# Threefold term of the octahedral ligand field

In a regular octahedron of identical ligands, the leading anisotropic part of the ligand field has rank 4. Quantized along a threefold axis $Z$, its angular form is

$$F=-\tfrac23\,C_{40}(\theta)+\tfrac{5\sqrt2}{3}\sin^3\theta\,\cos\theta\,\cos3\varphi ,$$

where $\theta$ is the angle from $Z$, $\varphi$ the azimuth from $X$, and $C_{40}=(35\cos^4\theta-30\cos^2\theta+3)/8$. The scale is set so that $F=1$ in each ligand direction. The share of the second, threefold term in that value can be estimated from the geometry alone.

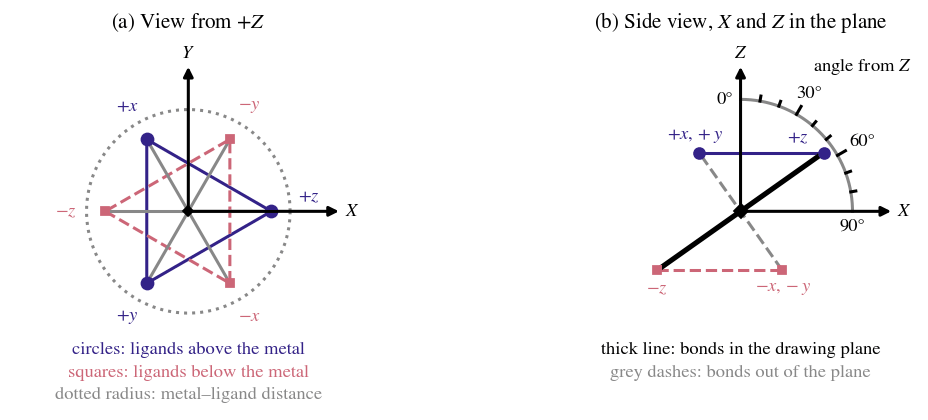

In panel (a), let $s$ be the distance of any circle from the centre, divided by the dotted radius. Since that radius is the full metal–ligand distance, $s=\sin\theta$. The circle on the $X$ arrow has $\varphi=0$, so the threefold term there is

$$T=\tfrac{5\sqrt2}{3}\,s^3\sqrt{1-s^2}.$$

With $s$ read from the drawing, $T$ comes out at roughly three quarters. The estimate tolerates a coarse reading because $\sin^3\theta\cos\theta$ has its maximum at $60^\circ$, and the thick bond in panel (b) points only slightly to the $Z$ side of that mark.

The same value holds for all six ligands. Going from a circle to a neighbouring square in panel (a) changes the sign of $\cos3\varphi$, but the square lies below the metal, where $\cos\theta$ is negative too.

Averaging the field over azimuth would therefore remove most of its value at the ligands. In the d shell, the lost term is the one that couples orbitals whose projections $m$ on $Z$ differ by 3. Without it, the cubic $t_{2g}$ and $e_g$ levels are replaced by three levels, labelled by $|m|=0,1,2$.

The sign of the threefold coefficient belongs to the choice of axes: if $X$ pointed through the square at the left of panel (a), it would be negative.